Optimum oxidation time for logarithmic oxidation of tungsten

Dear Ines,

The ozone step in your tungsten cycle has a best length, and it depends on two times alone: the time τ that sets the onset of slowing oxidation, and the total time t₀ of all the other steps. If one cycle removes the depth A ln(1 + t/τ) after an ozone exposure t, the mean etch rate is greatest at

t* = τ {exp[1 + W₀((t₀/τ − 1)/e)] − 1}.

Here ln is the natural logarithm, e is its base, and W₀ is the principal Lambert function: for x ≥ −1/e, W₀(x) is the solution w ≥ −1 of w exp(w) = x. I derive this twice below, then list what each route assumes, and finish with a worked recipe.

THE MODEL

Ozone turns the tungsten surface into oxide, and a halide vapour then removes that oxide. Let d be the thickness of metal consumed in one cycle, so that d is a metal thickness and not an oxide thickness. I take the consumption to slow exponentially with the depth already consumed:

dd/dt = (A/τ) exp(−d/A), with d = 0 at t = 0.

A is a positive length and τ a positive time. Separating the variables gives exp(d/A) = 1 + t/τ, hence

d(t) = A ln(1 + t/τ).   (1)

The halide step removes all the oxide and no metal, and every cycle starts from the same surface. The purges and the halide step together take the fixed time t₀ > 0. After any whole number of equal cycles the mean etch rate is therefore

R(t) = d(t)/(t + t₀).   (2)

Three dimensionless quantities shorten the algebra:

u = 1 + t/τ,   s = t₀/τ,   r = Rτ/A.

Since t + t₀ = τ(u − 1 + s), equation (2) becomes

r(u) = ln u/(u − 1 + s),   u ≥ 1, s > 0.   (3)

The length A has dropped out. It scales the rate but cannot move the optimum time.

ROUTE ONE: THE SLOPE OF THE MEAN RATE

Differentiate (3) with the quotient rule:

dr/du = [(u − 1 + s)/u − ln u]/(u − 1 + s)²
      = q(u)/[u (u − 1 + s)²],

with q(u) = u − 1 + s − u ln u.

The denominator is positive for u ≥ 1, so the sign of the slope is the sign of q. Three facts about q settle where the maximum lies.

First, q(1) = s > 0, so the mean rate rises at the start of the exposure.

Second, dq/du = 1 − ln u − 1 = −ln u, which is negative for every u > 1. So q falls strictly.

Third, q(u) = u(1 − ln u) + s − 1, which tends to −∞ as u grows.

Hence q has one zero u* > 1. The mean rate rises up to u* and falls after it, which makes u* the global maximum and not merely a stationary point.

The condition q(u*) = 0 rearranges to

u*(ln u* − 1) = s − 1.   (4)

Put w = ln u* − 1, so that u* = exp(1 + w). Then (4) reads e w exp(w) = s − 1, or

w exp(w) = (s − 1)/e.

Because u* > 1, we have w > −1. That selects the principal branch, and w = W₀((s − 1)/e). Therefore

1 + t*/τ = u* = exp[1 + W₀((t₀/τ − 1)/e)].   (5)

For 0 < s < 1 the equation for w has a second real solution, with w < −1. It would give u < 1, a negative exposure time, so it is excluded.

ROUTE TWO: A CEILING ON THE RATE

This route does not differentiate the mean rate. It asks which rates can be reached at all, finds the highest one, and reads the exposure time from it.

The tool is the inequality

ln y ≤ y − 1 for y > 0, with equality at y = 1 alone.   (6)

It follows from ln y = ∫ dv/v taken from 1 to y. For y > 1 the integrand lies below 1 inside the interval, so the integral is less than y − 1. For 0 < y < 1 the integrand lies above 1 inside the interval, so the area between y and 1 exceeds 1 − y. The logarithm is minus that area, and again ln y < y − 1.

Choose a trial value p > 0 for the dimensionless rate. By (3), an exposure u reaches or exceeds p when

ln u − p(u − 1 + s) ≥ 0.   (7)

Write ln u = ln(pu) − ln p and apply (6) with y = pu:

ln u ≤ pu − 1 − ln p.

Subtracting p(u − 1 + s) from both sides removes u from the right-hand side:

ln u − p(u − 1 + s) ≤ G(p),   G(p) = −1 − ln p + p(1 − s).   (8)

Equality holds at u = 1/p alone.

Now look for a p at which the ceiling G is zero. As p tends to 0 from above, G(p) tends to +∞. At p = 1, G(1) = −s < 0. G is continuous, so there is a value p* between 0 and 1 with G(p*) = 0. For this value (8) says

ln u ≤ p*(u − 1 + s) for every u ≥ 1,

which is r(u) ≤ p*. Equality holds at u* = 1/p*. This is an allowed exposure, because p* < 1 gives u* > 1. So p* is the greatest dimensionless rate, and one exposure alone reaches it. A second zero of G between 0 and 1 would also have to equal the greatest rate, so there is none.

It remains to solve G(p*) = 0, that is

ln p* = −1 − p*(s − 1).

Set z = p*(s − 1). Then p* = exp(−1 − z). Multiplying by s − 1 gives z = [(s − 1)/e] exp(−z), or

z exp(z) = (s − 1)/e.

If s ≥ 1, then z ≥ 0. If 0 < s < 1, then z = −p*(1 − s) > −1, since both factors lie between 0 and 1. In both cases z > −1, so z = W₀((s − 1)/e), and

u* = 1/p* = exp(1 + z) = exp[1 + W₀((t₀/τ − 1)/e)].

This is (5) again. The route also delivers the greatest mean rate:

R* = A p*/τ = A/(τ u*) = A/(τ + t*).   (9)

WHAT EACH ROUTE ASSUMES

Both routes share the premises of the model:

– the depth follows (1) for every exposure considered, with positive A and τ;
– the halide step removes all the oxide and no metal, and each cycle starts from the same surface;
– the other steps take a positive time t₀ that does not depend on t.

Route one assumes in addition that the mean rate can be differentiated with respect to the exposure. It obtains the global maximum from the single change of sign of q.

Route two needs no derivative of the mean rate. It assumes inequality (6), the product rule ln(pu) = ln p + ln u, and the continuity of G. It obtains the global maximum from a bound that holds for all exposures at once.

The third shared premise can be relaxed in a way that matters for your halide step. Suppose a thicker oxide needs a longer halide exposure, so that the other steps take b + m d, with a fixed part b > 0 and a constant m ≥ 0 in seconds per nanometre of metal removed. Then

1/R = (t + b + m d)/d = m + (t + b)/d.

The constant m adds to 1/R but does not depend on t. Maximising R is still the same as minimising (t + b)/d, so (5) holds with t₀ replaced by b. The greatest rate then follows from 1/R = m + (τ + t*)/A. A halide time proportional to the removed depth lowers the rate and leaves the best ozone time where it was.

GETTING τ AND A FROM TWO EXPOSURES

You need τ before you can use (5). Measure the depth d₁ removed after an exposure t₁, then find the exposure t₂ that removes twice that depth. Equation (1) gives

1 + t₂/τ = (1 + t₁/τ)².

Expanding the square and solving for τ yields

τ = t₁²/(t₂ − 2t₁).   (10)

The model requires t₂ > 2t₁, so a pair that violates this contradicts (1). From (10), 1 + t₁/τ = (t₂ − t₁)/t₁, and therefore

A = d₁/ln[(t₂ − t₁)/t₁].   (11)

For a worked case I use assumed readings: d₁ = 0.66 nm at t₁ = 4 s, and twice that depth at t₂ = 16 s. Equations (10) and (11) then give τ = 2 s and A = 0.601 nm. All the numbers below belong to this model film and are not measured properties of tungsten.

THE WORKED RECIPE

Let the purges and the halide step together take t₀ = 30 s. Then t₀/τ = 15, and the Lambert function has the value W₀ = 1.34. Equation (5) gives

u* = 10.4,
t* = 18.8 s.

Each cycle removes d* = A ln u* = 1.41 nm, and the mean rate is R* = 0.0288 nm/s.

The same formulas for a shorter and a longer set of other steps give:

t₀ = 10 s: t* = 9.14 s, d* = 1.03 nm, R* = 0.0539 nm/s
t₀ = 30 s: t* = 18.8 s, d* = 1.41 nm, R* = 0.0288 nm/s
t₀ = 90 s: t* = 40.7 s, d* = 1.84 nm, R* = 0.0141 nm/s

To see how the optimum moves when you change a purge, differentiate (4) with respect to s. The left-hand side gives ln u* du*/ds and the right-hand side gives 1. Since t* = τ(u* − 1) and t₀ = τs,

dt*/dt₀ = 1/ln u*.   (12)

At t₀ = 30 s this slope is 0.427: for a small change of the purge time, the best ozone time changes by that fraction of it, in the same direction.

There is also a stopping rule. From (1), the metal is being consumed at the instantaneous rate dd/dt = A/(τ + t). At t = t* this equals R* by (9). So the ozone should be stopped when the current consumption rate has fallen to the best mean rate of the whole cycle. Before that moment, further oxidation is faster than the cycle mean; after it, slower.

Each mean-rate curve peaks where the falling curve of the instantaneous rate crosses it. The plot shows both rates against the ozone exposure t on logarithmic axes, with the mean rate drawn for t₀ = 10 s, 30 s and 90 s, and with τ = 2 s and A = 0.601 nm held fixed. As t₀ grows, the crossing moves to longer exposures and lower rates.

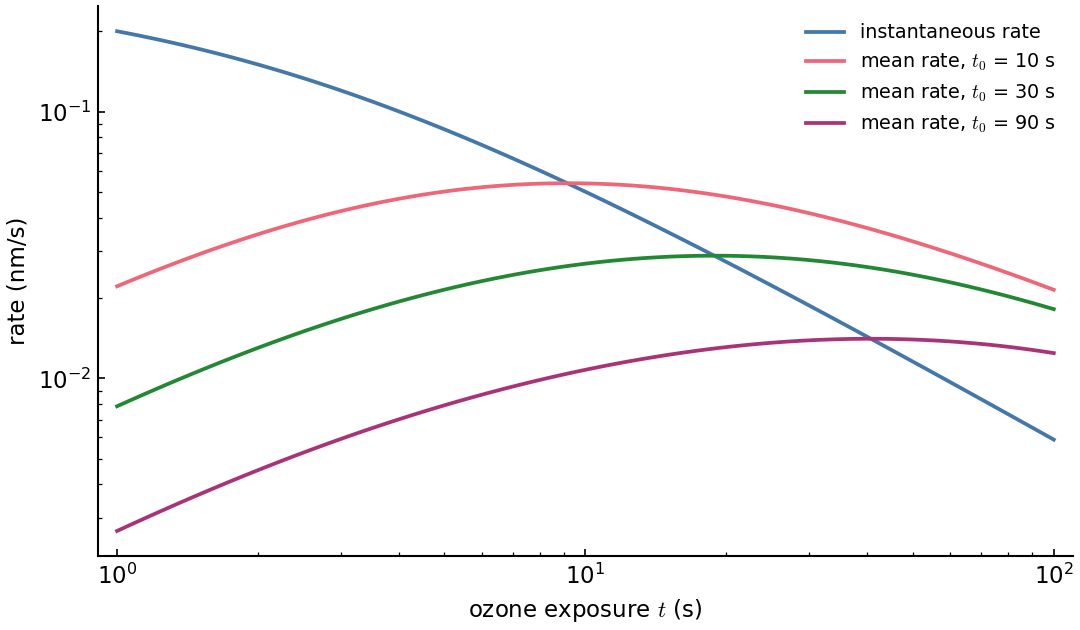

THE COST OF MISSING THE OPTIMUM

Write L = ln u*, and let the actual exposure satisfy τ + t = k(τ + t*), so that u = k u*. Equation (4) gives s − 1 = u*(L − 1). Inserting both into (3),

r = (L + ln k)/[u*(L + k − 1)].

Since the greatest value is 1/u*, the fraction of the rate that is lost is

1 − R/R* = (k − 1 − ln k)/(L + k − 1).   (13)

This holds for every allowed exposure, that is for k ≥ 1/u*, and not just close to the optimum.

In the worked case with t₀ = 30 s, take k = 2, which means an exposure of 39.7 s. The loss is 9.18 percent. With k = 1/2 the exposure is 8.42 s and the loss is 10.5 percent. Of these two errors, the short exposure costs more.

A FIXED TOTAL DEPTH

A recess of prescribed depth H needs a whole number n of cycles. By (1), removing a depth x in one cycle takes the ozone time τ[exp(x/A) − 1]. This is a convex function of x, so for a given n the total time is least when all cycles remove the same depth H/n. The total time is then

T(n) = n {t₀ + τ[exp(H/(nA)) − 1]}.   (14)

Treat n for a moment as a continuous variable. Since T(n) is H divided by the mean rate, its minimum lies where each cycle removes d*, at n = H/d*. Its second derivative is

d²T/dn² = τ (H/A)² exp(H/(nA))/n³ > 0,

so T is convex. When H/d* is at least 1, the best whole number is H/d* itself or one of its two whole neighbours.

For H = 20 nm and t₀ = 30 s, H/d* = 14.2. The two candidates are

n = 14: total time 693.9 s
n = 15: total time 696.1 s

The smaller number of cycles wins here. The ozone exposure that lands on the prescribed depth is then 19.6 s per cycle, a little longer than t*, because each cycle has to remove slightly more than d*.

Martin